# Norm conservation and the energy derivative of the logarithmic derivative

**Problem.** Let $u(r,E)$ be the regular radial solution in a central potential and let $x=u'/u$ be its logarithmic derivative.

(a) Derive the first-order equation obeyed by $x$, and from it the relation between $\partial x/\partial E$ at a radius $R$ and the norm of $u$ inside $R$.

(b) Determine how $x(R,E)$ varies with energy between its poles and near them.

(c) Find the conditions under which a pseudopotential reproduces $x(R,E)$ to first order about a reference energy.

(d) Verify the results for the free particle, $u=\sin kr$, and illustrate them numerically.

## Premises and conventions

Hartree atomic units are used: $\hbar=m_e=1$, lengths are in bohr and energies in hartree. The wave function is $\psi=u(r)\,Y_{lm}/r$, with $Y_{lm}$ normalised on the unit sphere. A prime denotes $\partial/\partial r$ at fixed $E$, and a dot denotes $\partial/\partial E$ at fixed $r$.

**P1.** For a fixed integer $l\ge 0$, the function $u$ obeys the nonrelativistic radial equation

$$-\tfrac12u''+\left[\frac{l(l+1)}{2r^2}+V(r)\right]u=Eu. \tag{1}$$

The energy $E$ is a continuous real parameter. No condition is imposed at infinity, so $E$ need not be an eigenvalue.

**P2.** The potential $V$ is real, local and independent of $E$. It is piecewise continuous for $r>0$, and $rV(r)$ stays bounded as $r\to0$. This admits a Coulomb singularity $-Z/r$ and finite steps. The functions $u$ and $u'$ are continuous, and equations containing $u''$ hold between the steps.

**P3.** The function $u$ is the real regular solution: $u/r^{l+1}$ tends to a nonzero constant as $r\to0$.

**P4.** The radius $R>0$ is finite and does not depend on $E$.

The logarithmic derivative and the interior norm are defined by

$$x(r,E)=\frac{u'(r,E)}{u(r,E)},\qquad N(R,E)=\int_0^R u(r,E)^2\,dr. \tag{2}$$

It is convenient to write (1) as

$$u''=Qu,\qquad Q=\frac{l(l+1)}{r^2}+2(V-E),\qquad \dot Q=-2. \tag{3}$$

The last equality uses the energy independence of $V$.

## (a) The identity

### Step 1. The regular solution can be differentiated with respect to energy

The derivation needs $\dot u$ and its behaviour at the origin, so these are established first. Choose the constant in P3 equal to one and write $u=r^{l+1}w$, with $w(0,E)=1$.

The equation $u''=l(l+1)u/r^2$ has the solutions $r^{l+1}$ and $r^{-l}$. Treating $2(V-E)u$ as a source and applying variation of constants turns (3) into the Volterra equation

$$w(r,E)=1+\frac{2}{2l+1}\int_0^r\left[1-\left(\frac sr\right)^{2l+1}\right]s\,[V(s)-E]\,w(s,E)\,ds. \tag{4}$$

For this step let $E$ range over any bounded disc of the complex plane. By P2 there is a constant $M$ such that $2|s(V-E)|\le M$ for $0<s\le R$. The first square bracket in (4) lies between 0 and 1. When (4) is solved by iteration, the $n$-th term is therefore a polynomial in $E$ whose modulus is at most $(Mr)^n/n!$.

The series converges uniformly and gives $|w|\le e^{MR}$. By the Weierstrass theorem on uniformly convergent series of analytic functions, $w$ is analytic in $E$. Differentiating (4) with respect to $r$ gives

$$w'(r,E)=\frac2r\int_0^r\left(\frac sr\right)^{2l+1}s\,[V(s)-E]\,w(s,E)\,ds, \tag{5}$$

so $w'$ is also analytic in $E$, with $|w'|\le Me^{MR}$.

Cauchy's estimate for the derivative of a bounded analytic function now shows that $\dot w$ and $\dot w'$ are bounded on $0<r\le R$ for $E$ in any smaller disc. The integrals may consequently be differentiated with respect to $E$ under the integral sign, and the derivatives with respect to $r$ and $E$ commute. From here on $E$ is real again.

### Step 2. The Riccati equation

On an interval of $r$ where $u\ne0$, the quotient rule gives

$$x'=\frac{u''}{u}-\left(\frac{u'}{u}\right)^2=Q-x^2.$$

Inserting $Q$ from (3) yields the Riccati equation

$$x'+x^2=\frac{l(l+1)}{r^2}+2(V-E). \tag{6}$$

### Step 3. Differentiation with respect to energy

Neither the centrifugal term nor $V$ depends on $E$. The energy derivative of (6) is therefore

$$\dot x'+2x\,\dot x=-2. \tag{7}$$

This is a linear first-order equation for $\dot x$. Since $(u^2)'=2uu'=2xu^2$, the function $u^2$ is an integrating factor:

$$\left(u^2\dot x\right)'=u^2\left(\dot x'+2x\dot x\right)=-2u^2. \tag{8}$$

### Step 4. Passage through the nodes

Equation (8) has been obtained between the nodes of $u$, and $x$ diverges at each node. To integrate across the nodes, define the Wronskian

$$W=u\,\dot u'-u'\,\dot u. \tag{9}$$

Wherever $u\neq0$, the quotient rule gives $\dot x=(u\dot u'-u'\dot u)/u^2$, so that $W=u^2\dot x$. The expression (9) contains no division and is continuous at the nodes and at the steps of $V$.

The energy derivative of (3) is $\dot u''=Q\dot u-2u$. Hence

$$W'=u\,\dot u''-u''\,\dot u=u\,(Q\dot u-2u)-Qu\,\dot u=-2u^2. \tag{10}$$

This is (8) in a form that holds at the nodes as well. Because $W$ is continuous, the nodes and steps contribute no extra terms when (10) is integrated.

### Step 5. The boundary term at the origin

Substitute $u=r^{l+1}w$ into (9). The two terms that come from differentiating $r^{l+1}$ cancel, leaving

$$W=r^{2l+2}\left(w\,\dot w'-w'\,\dot w\right).$$

The bracket is bounded by Step 1, so $W\to0$ as $r\to0$ for every $l\ge0$.

### Step 6. Integration

Integrating (10) from 0 to $R$ gives

$$W(R,E)=-2N(R,E). \tag{11}$$

At any energy for which $u(R,E)\ne0$ we may put $W=u^2\dot x$, and the result is

$$\boxed{\;-\frac12\,u(R,E)^2\,\frac{\partial x(R,E)}{\partial E}=\int_0^R u(r,E)^2\,dr\;} \tag{12}$$

It holds under P1–P4 for any number of nodes inside $R$.

The normalisation chosen in Step 1 does not restrict (12). If $u$ is multiplied by a nonzero real factor $C(E)$, then $x$ is unchanged and both sides are multiplied by $C^2$. An equivalent form in which the factor cancels is

$$\dot x(R,E)=-\frac{2N(R,E)}{u(R,E)^2}. \tag{13}$$

The logarithmic derivative of the radial function $u/r$ is $x-1/R$ at $r=R$. It differs from $x$ by a constant and so has the same energy derivative (13).

## (b) Monotonic decrease and poles

The function $u$ is real and continuous, and by P3 it is nonzero near the origin apart from $r=0$ itself. Thus $N>0$, and (13) gives

$$\dot x(R,E)<0\qquad\text{whenever }u(R,E)\ne0. \tag{14}$$

Now let $E_n$ be an energy at which $u(R,E_n)=0$. The slope $u'(R,E_n)$ cannot vanish too, because the uniqueness theorem for the linear equation (3) would then force $u$ to vanish identically. Equation (11) remains valid at $E_n$, where it reduces to $-u'\dot u=-2N$. Therefore

$$\dot u(R,E_n)=\frac{2N(R,E_n)}{u'(R,E_n)}\ne0.$$

The zero of $u(R,E)$ as a function of energy is simple, with $u(R,E)=\dot u(R,E_n)(E-E_n)+O\big((E-E_n)^2\big)$. Dividing $u'$ by this expression gives

$$x(R,E)=\frac{u'(R,E_n)^2}{2N(R,E_n)}\,\frac{1}{E-E_n}+O(1). \tag{15}$$

Every pole is thus simple and has a positive residue. The function $x(R,E)$ tends to $+\infty$ just above a pole and to $-\infty$ just below the next one. By (14) it decreases strictly in between, so it takes each real value once between two consecutive poles.

## (c) Norm conservation

### Step 1. The pseudopotential and the matching conditions

Fix $l$ and a reference energy $E_0$ for which $u(R,E_0)\ne0$. Let $V_{\rm ps}$ be a second potential for this $l$ that obeys P2 and equals $V$ for $r>R$. Denote its regular solution, logarithmic derivative and interior norm by $u_{\rm ps}$, $x_{\rm ps}$ and $N_{\rm ps}$. Consider three conditions, all imposed at $E=E_0$:

- **M1, equal values:** $u_{\rm ps}(R,E_0)=u(R,E_0)$.
- **M2, equal slopes:** $u_{\rm ps}'(R,E_0)=u'(R,E_0)$.
- **M3, equal interior norms:** $N_{\rm ps}(R,E_0)=N(R,E_0)$.

Such a potential can be built from a nodeless function. Choose $u_{\rm ps}(r,E_0)=r^{l+1}g(r)$ to satisfy the conditions, where $g$ has no zero on $[0,R]$, $g'$ is continuous, and $g''$ is bounded and piecewise continuous. Solving (1) for the potential gives, for $r<R$,

$$V_{\rm ps}=E_0-\frac{l(l+1)}{2r^2}+\frac{u_{\rm ps}''}{2u_{\rm ps}}=E_0+\frac{(l+1)\,g'}{r\,g}+\frac{g''}{2g}. \tag{16}$$

The last form shows that $rV_{\rm ps}$ is bounded, so P2 is satisfied. This potential is then held fixed when $E$ is varied, and (13) applies to it as it does to $V$.

### Step 2. Expansion about the reference energy

Assume M1, and put $\delta=E-E_0$. Neither solution vanishes at $R$ for $E=E_0$, so both logarithmic derivatives are analytic near $E_0$. Taylor's theorem, with (13) for the two first derivatives, gives

$$x_{\rm ps}(R,E)-x(R,E)=\frac{u_{\rm ps}'-u'}{u}-\frac{2\,(N_{\rm ps}-N)}{u^2}\,\delta+\frac12\left(\ddot x_{\rm ps}-\ddot x\right)\delta^2+O(\delta^3), \tag{17}$$

where all coefficients on the right are evaluated at $(R,E_0)$.

The constant term vanishes if and only if M2 holds. The linear term vanishes if and only if M3 holds. With all three conditions,

$$\boxed{\;x_{\rm ps}(R,E)-x(R,E)=\tfrac12\left(\ddot x_{\rm ps}-\ddot x\right)(E-E_0)^2+O\big((E-E_0)^3\big)\;} \tag{18}$$

Conditions imposed at the single energy $E_0$ therefore fix both the value and the energy slope of the logarithmic derivative.

### Step 3. The second-order coefficient

Differentiate (13) once more and use $\dot N=2\int_0^R u\dot u\,dr$:

$$\ddot x(R,E)=-\frac{4}{u(R)^2}\int_0^R u(r)\left[\dot u(r)-\frac{\dot u(R)}{u(R)}\,u(r)\right]dr. \tag{19}$$

The energy argument is suppressed on the right. This expression involves $\dot u$ throughout the interior. Part (d) gives a pair of potentials that satisfy M1–M3 and have different values of $\ddot x$, which proves that these conditions do not imply agreement at second order.

### Step 4. Consequences outside the matching radius

For $r>R$ both solutions obey the same equation. Let $f_1(r,E)$ and $f_2(r,E)$ be its solutions with $(f,f')=(1,0)$ and $(0,1)$ at $R$, respectively. Then $u(r,E)/u(R,E)=f_1+x(R,E)f_2$, and likewise for $u_{\rm ps}$. Subtraction gives

$$\frac{u_{\rm ps}(r,E)}{u_{\rm ps}(R,E)}-\frac{u(r,E)}{u(R,E)}=\left[x_{\rm ps}(R,E)-x(R,E)\right]f_2(r,E). \tag{20}$$

Under M1–M3 the exterior solutions, scaled to one at $R$, differ by $O(\delta^2)$ at each fixed $r$.

At $E_0$ itself, M1 and M2 make $u_{\rm ps}$ and $u$ identical for $r\ge R$. If $u(r,E_0)$ is a normalised bound state, M3 is then equivalent to the statement that $u_{\rm ps}(r,E_0)$ is normalised too, with the same tail and the same probability inside $R$.

## (d) The free particle

### Verification of the identity

Take $V=0$, $l=0$ and $E=k^2/2>0$. Then

$$u=\sin kr,\qquad x(r,E)=k\cot kr. \tag{21}$$

The Riccati equation is satisfied, since $x'+x^2=-k^2\csc^2kr+k^2\cot^2kr=-k^2=-2E$.

Because $dE=k\,dk$, the energy derivative is $k^{-1}\partial/\partial k$, and

$$\dot x(R,E)=\frac{\cot kR}{k}-\frac{R}{\sin^2kR}.$$

The left side of (12) is therefore

$$-\frac12\sin^2(kR)\,\dot x=\frac R2-\frac{\sin 2kR}{4k}.$$

Direct integration gives the right side,

$$N=\int_0^R\frac{1-\cos2kr}{2}\,dr=\frac R2-\frac{\sin2kR}{4k}. \tag{22}$$

The two sides agree. The poles lie at $k_n=n\pi/R$ with $n=1,2,\dots$, where $u'^2=k_n^2$ and $N=R/2$. Equation (15) then gives the residue $k_n^2/R$. The same value follows from $\cot kR\simeq1/[R(k-k_n)]$ and $E-E_n\simeq k_n(k-k_n)$.

### A nodeless pseudopotential that conserves the norm

Choose the reference state by

$$k_0R=\frac{3\pi}{2},\qquad E_0=\frac{9\pi^2}{8R^2}.$$

The function $\sin k_0r$ has one interior node, at $r=2R/3$. At the matching radius $u=-1$ and $u'=0$, and (22) gives $N=R/2$. Thus $x(R,E_0)=0$, and by (13) $\dot x(R,E_0)=-R$.

Now take the nodeless function

$$u_A=-\sin q_0r,\qquad q_0R=\frac{\pi}{2}.$$

It has $u_A(R)=-1$ and $u_A'(R)=0$, and (22) with $k$ replaced by $q_0$ gives $N_A=R/2$. All of M1–M3 hold. The inversion (16) yields a constant barrier, called model A:

$$V_A=E_0-\frac{q_0^2}{2}=\frac{\pi^2}{R^2}\qquad(r<R),$$

with zero potential outside. For $E>V_A$ its logarithmic derivative is

$$x_A(R,E)=q\cot qR,\qquad q=\sqrt{2(E-V_A)}. \tag{23}$$

To evaluate (19), note that $u=\sin kr$ has $\dot u=(r/k)\cos kr$, which vanishes at $R$ when $\cos kR=0$. In that case $\cos2kR=-1$ and $\sin 2kR=0$, so

$$\ddot x=-\frac2k\int_0^R r\sin2kr\,dr=-\frac{R}{k^2}.$$

The same calculation applies to model A with $q_0$ in place of $k_0$. Equation (18) becomes

$$x_A-x=c_2\,\delta^2+O(\delta^3),\qquad c_2=-\frac R2\left(\frac1{q_0^2}-\frac1{k_0^2}\right)=-\frac{16R^3}{9\pi^2}. \tag{24}$$

The coefficient $c_2$ is nonzero, which completes the argument of Step 3 in part (c).

### A nodeless pseudopotential that does not conserve the norm

To isolate the role of M3, let model B be a barrier of height $V_B$ and assumed radius $a=5R/6$, with zero potential for $r>a$. Here $k_0a=5\pi/4$, so $\sin k_0a=-1/\sqrt2$ and $\cot k_0a=1$. At the reference energy take

$$u_B=-\frac{1}{\sqrt2}\,\frac{\sinh\kappa_0r}{\sinh\kappa_0a}\quad(r\le a),\qquad u_B=\sin k_0r\quad(r\ge a).$$

This function is continuous and has no node in $0<r\le R$. Continuity of its slope at $a$, together with (16), requires

$$\kappa_0a\coth\kappa_0a=\frac{5\pi}{4},\qquad V_B=E_0+\frac{\kappa_0^2}{2}. \tag{25}$$

The function $t\coth t$ rises monotonically from 1 to infinity for $t>0$, so (25) has one positive root. Conditions M1 and M2 hold because $u_B=u$ for $r\ge a$. Integrating $u_B^2$ over the two regions gives

$$N_B=\frac{\coth\kappa_0a}{4\kappa_0}-\frac{a}{4\sinh^2\kappa_0a}+\frac{R}{12}+\frac{1}{4k_0}. \tag{26}$$

At other energies $0<E<V_B$, the logarithmic derivative at $a$ is $y=\kappa\coth\kappa a$, with $\kappa=\sqrt{2(V_B-E)}$. Beyond $a$ the solution is proportional to $\cos k(r-a)+(y/k)\sin k(r-a)$. With $d=R-a$ this gives

$$x_B(R,E)=\frac{y\cos kd-k\sin kd}{\cos kd+(y/k)\sin kd}. \tag{27}$$

Since $u(R,E_0)^2=1$, equation (17) predicts

$$x_B-x=c_1\,\delta+O(\delta^2),\qquad c_1=-2\,(N_B-N). \tag{28}$$

### Numerical illustration

Take $R$ = 2 bohr. Then $k_0$ = 2.356 bohr⁻¹ and $E_0$ = 2.776 hartree. The interior norm of the free solution is $N$ = 1.000 bohr, and the identity (13) gives the slope $\dot x(R,E_0)$ = −2.000 bohr⁻¹ hartree⁻¹.

Model A has the height $V_A$ = 2.467 hartree and the same interior norm. Its predicted error coefficient is $c_2$ = −1.441 bohr⁻¹ hartree⁻².

Model B has $a$ = 1.667 bohr, $\kappa_0$ = 2.354 bohr⁻¹ and $V_B$ = 5.547 hartree. Its interior norm is $N_B$ = 0.3784 bohr, so its predicted error coefficient is $c_1$ = 1.243 bohr⁻¹ hartree⁻¹.

The table is computed from the closed forms (21), (23) and (27), without expansion in $\delta$. Energies are in hartree and logarithmic derivatives in bohr⁻¹.

| $\delta$ | $x$ | $x_A-x$ | $(x_A-x)/\delta^2$ | $x_B-x$ | $(x_B-x)/\delta$ |
|---|---|---|---|---|---|
| −0.1 | 0.19865 | -0.013333 | -1.333 | -0.12401 | 1.240 |
| −0.01 | 0.01998 | -0.000143 | -1.429 | -0.01243 | 1.243 |
| 0.01 | -0.02002 | -0.000145 | -1.454 | 0.01244 | 1.244 |
| 0.1 | -0.20225 | -0.015864 | -1.586 | 0.12549 | 1.255 |

The values of $x$ decrease down the table, as (14) requires. In the two middle rows, $(x_A-x)/\delta^2$ is close to $c_2$ and $(x_B-x)/\delta$ is close to $c_1$. Both models reproduce the value and radial slope of $\sin k_0r$ at $R$, but the error of model B is linear in $E-E_0$, with a coefficient fixed by its missing norm. The error of the norm-conserving model A is quadratic, and it is smaller in magnitude in every row.

The curve of model A touches that of the free particle at $E_0$ = 2.776 hartree, whereas the curve of model B, with its smaller interior norm, falls too slowly and crosses it there. The figure shows the logarithmic derivatives (21), (23) and (27) against energy at $R$ = 2 bohr, with (23) continued to imaginary $q$ for $E<V_A$. Farther from $E_0$ model A also departs from the free particle, since norm conservation fixes the slope but not the curvature.

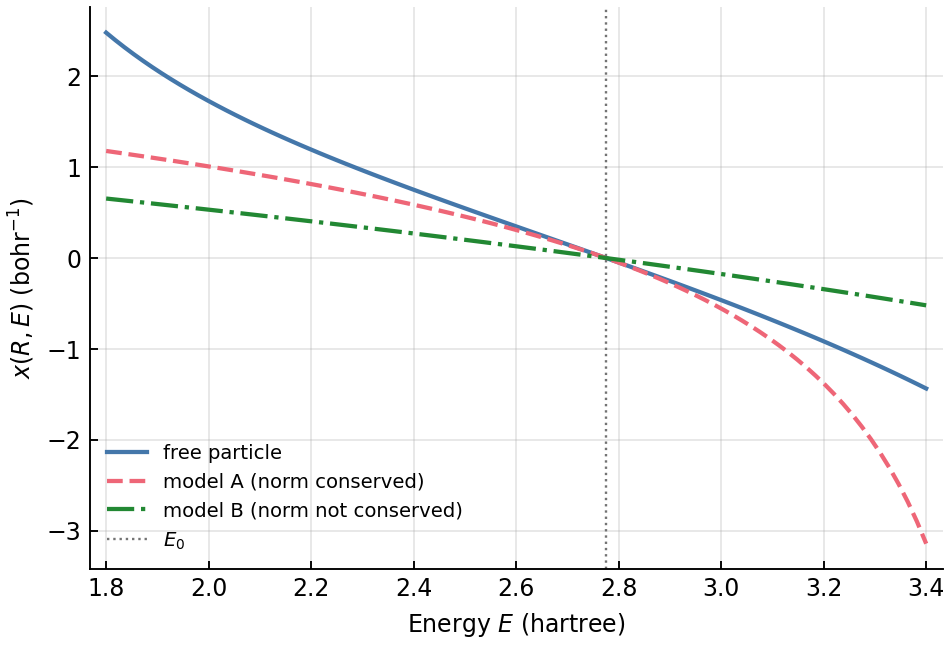

